Mean growth stress in a parabolically growing, relaxing oxide

RESULT

A planar oxide grows on silicon as x = √(B t). Every new layer is born with in-plane biaxial stress s₀, which then relaxes exponentially with time constant τ. The thickness-averaged stress at time t is

  σm(t) = s₀ √(τ/t) F(√(t/τ)),
  F(y) = exp(−y²) ∫₀^y exp(u²) du.

F is the Dawson function. Tension is positive, so a compressive film has s₀ < 0. The force per unit width of film edge is N = x σm, in N/m.

The page derives this twice: first by adding up the layers, then from a balance of the total force. A model of high-pressure steam oxidation at 800 °C supplies the numbers.

1. PREMISES AND THE MEANING OF τ

Shared premises:

(a) Oxide forms at the silicon interface and pushes the older oxide outward. The film is flat and laterally uniform.
(b) The wafer is rigid in its plane, so the in-plane strain of a layer stays fixed after its birth.
(c) The temperature is constant. Thermal stress from a later cool-down is not part of σm.
(d) s₀, B and τ are constants, the same for all layers.
(e) Strains are small, and their effect on the thickness x is left out.
(f) Growth starts from bare silicon: x = 0 at t = 0.

The time τ belongs to biaxial stress at fixed in-plane strain. Let the oxide be an isotropic Maxwell solid with Young's modulus E, Poisson ratio ν and shear viscosity η, with no viscous volume change. The in-plane stresses are σ and σ, and the stress normal to the free surface is 0. The mean of the three is 2σ/3, which leaves an in-plane deviator of σ/3. The viscous in-plane strain rate is the deviator divided by 2η:

  viscous rate = σ/(6η).

The elastic in-plane strain is (1 − ν)σ/E. Since the total in-plane strain is fixed, the two rates add to zero:

  [(1 − ν)/E] dσ/dt + σ/(6η) = 0.

Hence

  dσ/dt = −σ/τ, with τ = 6η(1 − ν)/E.

The Maxwell time for pure shear is η/G, with G = E/[2(1 + ν)]. The two times are related by

  τ = [3(1 − ν)/(1 + ν)] η/G.

They coincide at ν = 1/2. For any other ν, a shear relaxation time has to be converted before it enters the result.

2. FIRST DERIVATION: ADD UP THE LAYERS

Label each layer by ξ, the film thickness at the moment the layer was born. The labels run from 0 (oldest layer, at the outer surface) to x (newest layer, at the silicon).

Step 1. Age. The film had thickness ξ at time ξ²/B. At time t the layer's age is therefore t − ξ²/B.

Step 2. Stress of one layer. By premise (b), each layer relaxes independently of its neighbours:

  σ(ξ, t) = s₀ exp[−(t − ξ²/B)/τ].

Step 3. Average. A layer with labels between ξ and ξ + dξ has thickness dξ, so

  σm = (1/x) ∫₀^x s₀ exp[−(t − ξ²/B)/τ] dξ.

Step 4. Scale. Define the length ℓ = √(Bτ) and put ξ = ℓu. Then ξ²/(Bτ) = u² and dξ = ℓ du. The upper limit becomes x/ℓ = √(t/τ), which is called y from here on:

  σm = s₀ (ℓ/x) exp(−t/τ) ∫₀^y exp(u²) du
     = (s₀/y) exp(−y²) ∫₀^y exp(u²) du
     = s₀ F(y)/y.

Since 1/y = √(τ/t), this is the stated result.

The same route gives the stress profile. A layer at height h above the silicon has ξ = x − h, so

  σ(h) = s₀ exp{−[x² − (x − h)²]/(Bτ)}.

The stress is s₀ at the silicon (h = 0) and s₀ exp(−t/τ) at the outer surface (h = x).

3. SECOND DERIVATION: BALANCE THE TOTAL FORCE

This route never asks how the stress is distributed through the film. Its unknown is the total force per width, N(t).

Step 1. Balance. During dt the new layer contributes s₀ dx. Each existing layer loses the fraction dt/τ of its stress, so the sum over existing layers loses N dt/τ. Therefore

  dN/dt = s₀ dx/dt − N/τ, with dx/dt = ½ √(B/t) and N(0) = 0.

Step 2. Remove the infinite initial growth rate. Use y = √(t/τ), so that t = τy² and dt = 2τy dy. Write N = s₀ ℓ g(y), again with ℓ = √(Bτ). The source term becomes

  s₀ · ½ √(B/t) · 2τy dy = s₀ ℓ dy,

and the loss term becomes

  (N/τ) · 2τy dy = 2y s₀ ℓ g dy.

Dividing by s₀ ℓ dy gives

  dg/dy = 1 − 2y g, g(0) = 0.

This is a linear equation with continuous coefficients, so it has one solution with the given starting value.

Step 3. Power series. Try g = c₀y + c₁y³ + c₂y⁵ + …, with general term cₙ y^(2n+1). Comparing powers of y gives

  c₀ = 1, (2n + 1) cₙ = −2 cₙ₋₁ for n ≥ 1.

Hence

  cₙ = (−2)ⁿ/(2n + 1)!!, where (2n + 1)!! = 1·3·5·…·(2n + 1).

The ratio of successive terms has magnitude 2y²/(2n + 1). It tends to zero as n grows, so the series converges for every y and is the required solution.

Step 4. Sum the series. Consider

  Iₙ = ∫₀¹ (1 − v²)ⁿ dv.

Integration by parts gives Iₙ = 2n(Iₙ₋₁ − Iₙ), that is, Iₙ = [2n/(2n + 1)] Iₙ₋₁. With I₀ = 1,

  Iₙ = 2ⁿ n!/(2n + 1)!!.

Each coefficient can therefore be written as cₙ = (−1)ⁿ Iₙ/n!, and

  g(y) = y Σ (−1)ⁿ (y²ⁿ/n!) ∫₀¹ (1 − v²)ⁿ dv, n = 0, 1, 2, …

For fixed y the terms under the integral are bounded by y²ⁿ/n!, whose sum converges. Sum and integral may then be exchanged, and the sum is an exponential:

  g(y) = y ∫₀¹ exp[−y²(1 − v²)] dv.

Putting u = yv gives

  g(y) = exp(−y²) ∫₀^y exp(u²) du = F(y).

Step 5. Return to the mean. N = s₀ ℓ F(y) and x = ℓy, so

  σm = N/x = s₀ F(y)/y = s₀ √(τ/t) F(√(t/τ)).

4. WHAT THE FORMULA SAYS

Early times. The series gives

  σm/s₀ = 1 − (2/3)(t/τ) + (4/15)(t/τ)² − …

The factor 2/3 is the mean layer age divided by t: the average of t − ξ²/B over 0 < ξ < x is t − t/3.

Late times. Compare the integral in F with exp(y²)/(2y). Both grow without bound, and their derivatives are exp(y²) and exp(y²)[1 − 1/(2y²)]. The ratio of these derivatives tends to 1, so by L'Hôpital's rule 2yF(y) → 1. Hence, for t ≫ τ,

  σm → s₀ τ/(2t), N → s₀ τ dx/dt.

The late force is that of a layer of thickness τ dx/dt carrying the full birth stress.

Mean stress and force behave differently. From step 4 of the second derivation,

  σm/s₀ = ∫₀¹ exp[−(t/τ)(1 − v²)] dv.

The integrand decreases with t for every v < 1, so the magnitude of σm falls from the start. The magnitude of N starts at zero and returns to zero at late times, so it passes through a maximum.

At a stationary point of F, dF/dy = 1 − 2yF = 0. There the second derivative is −2F, which is negative, so every stationary point is a maximum. Two maxima would need a minimum between them, so there is one. Solving 2yF(y) = 1 gives

  y* = 0.9241, t* = y*² τ = 0.8540 τ.

At that moment F = 1/(2y*), and therefore

  σm(t*) = s₀/(2y*²) = 0.585 s₀.

For a film on one face of a much thicker elastic wafer, Stoney's relation makes the curvature change proportional to N. The time of greatest growth-induced curvature change then gives τ without knowledge of s₀ or B.

Whereas the scaled mean stress σm/s₀ falls from the start, the scaled force N/(s₀ℓ) first rises, peaks at y* = 0.924 and only then declines. Both are plotted against y = √(t/τ) for parabolic growth with constant s₀, B and τ; in these scaled variables the curves are the same for every choice of the three.

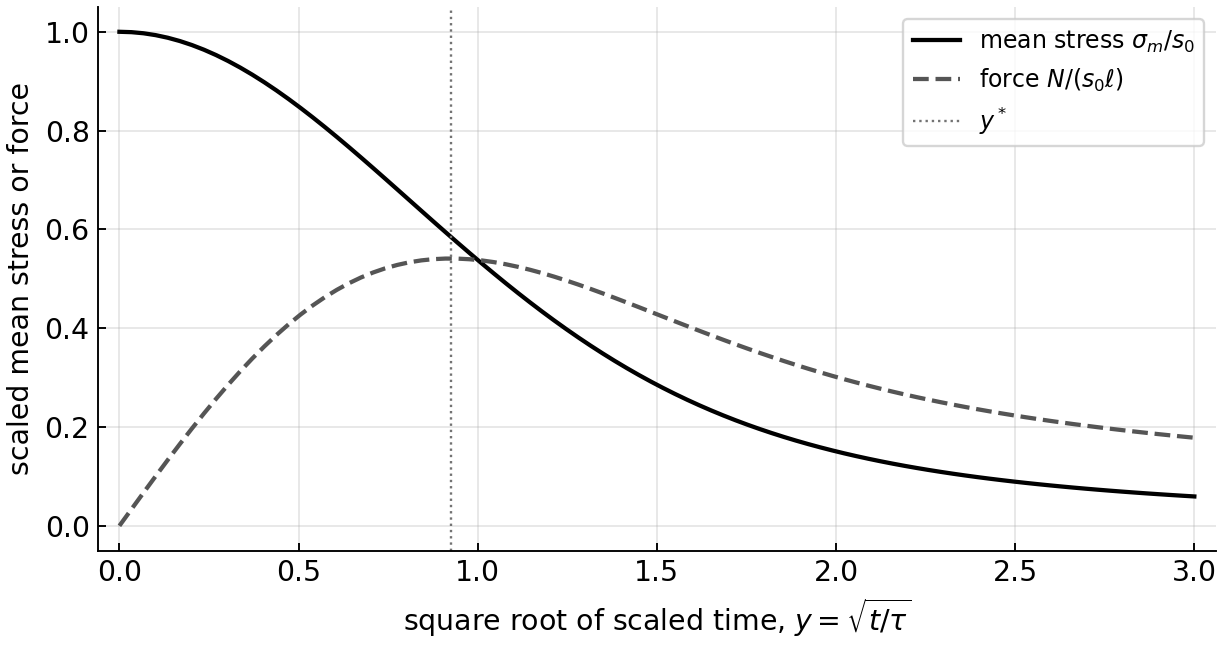

5. NUMBERS FOR A MODEL STEAM OXIDE

The model film grows at 800 °C. Its parameters are assumed, not measured properties of an oxide:

  birth stress s₀ = −0.4 GPa (assumed)
  relaxation time τ = 6000 s (assumed)
  parabolic constant B = 200 nm²/s (assumed)

The length scale is ℓ = √(Bτ) = 1100 nm. In the table, "outer" is the stress at the outer surface, s₀ exp(−t/τ).

t (s) | x (nm) | σm (GPa) | outer (GPa) | N (N/m)
1500 | 548 | −0.340 | −0.312 | −186
6000 | 1100 | −0.215 | −0.147 | −236
24000 | 2190 | −0.0603 | −0.00733 | −132

The mean stress weakens from row to row, while the force is strongest in the middle row. The calculated force peak lies at t* = 5120 s, with N = −237 N/m.

6. A LINEAR PART IN THE GROWTH LAW

If the interface reaction also limits growth, premise (d) is kept but the growth law becomes

  x² + A x = B t.

The layer sum still works. A layer labelled ξ is born at time (ξ² + Aξ)/B. Completing the square gives

  (ξ² + Aξ)/(Bτ) = [(ξ + A/2)/ℓ]² − a², with a = A/(2ℓ).

Put u = (ξ + A/2)/ℓ and Y = (x + A/2)/ℓ. The growth law gives Y² − a² = t/τ, and the average becomes

  σm = s₀ (ℓ/x) [F(Y) − exp(−t/τ) F(a)].

For A = 0 this returns the parabolic result.

The direction of the change follows from the birth times. For the layer at fraction v = ξ/x, the birth time divided by t is

  (x v² + A v)/(x + A).

For A > 0 and 0 < v < 1 this exceeds v², its value for parabolic growth. The layers are younger at the same t, and the mean stress is larger in magnitude.

With an assumed A = 2000 nm and the other parameters unchanged, the model film at t = 6000 s is 483 nm thick and has σm = −0.245 GPa. The parabolic law gives −0.215 GPa at the same time. The parabolic formula therefore understates the magnitude by 12 % in this case. Before using it, compare x with A: parabolic growth is the limit x ≫ A of the growth law.

7. WHAT EACH ROUTE ASSUMES

Both routes use premises (a) to (f) to reach the stated formula. They differ in which premises can be relaxed.

The layer sum needs the stress of each layer as a function of its age. Exponential decay is one choice. If a layer of age θ carries s₀ φ(θ), then

  σm = (s₀/x) ∫₀^x φ(t − ξ²/B) dξ.

This covers a viscosity that depends on the layer's own stress: all layers start at s₀ and follow the same curve φ. The route needs the birth time of every layer.

The force balance takes the loss rate of each layer to be proportional to its stress, with the same τ throughout the film at a given instant. The summed loss is then N/τ, and the equation for N closes. A stress-dependent viscosity breaks this condition when the layers carry different stresses. In return, the route needs no stress profile, and the equation

  dN/dt = s₀ dx/dt − N/τ

keeps its form if τ, s₀ or the growth rate varies with time. For example, if growth stops and the temperature is held, dx/dt = 0 and N decays as exp(−t/τ) from its value at the stop.

8. EXERCISE

A made-up curvature record for a one-sided film shows its greatest growth-induced change at t = 3600 s. Growth is parabolic and the premises above hold. Find τ, and find the mean stress at that moment as a fraction of s₀.

Solution. The peak condition is t* = y*² τ, so τ = t*/y*² = 4220 s. The fraction is 1/(2y*²) = 0.585. It contains neither B nor τ, so it is the same for every film that satisfies the premises.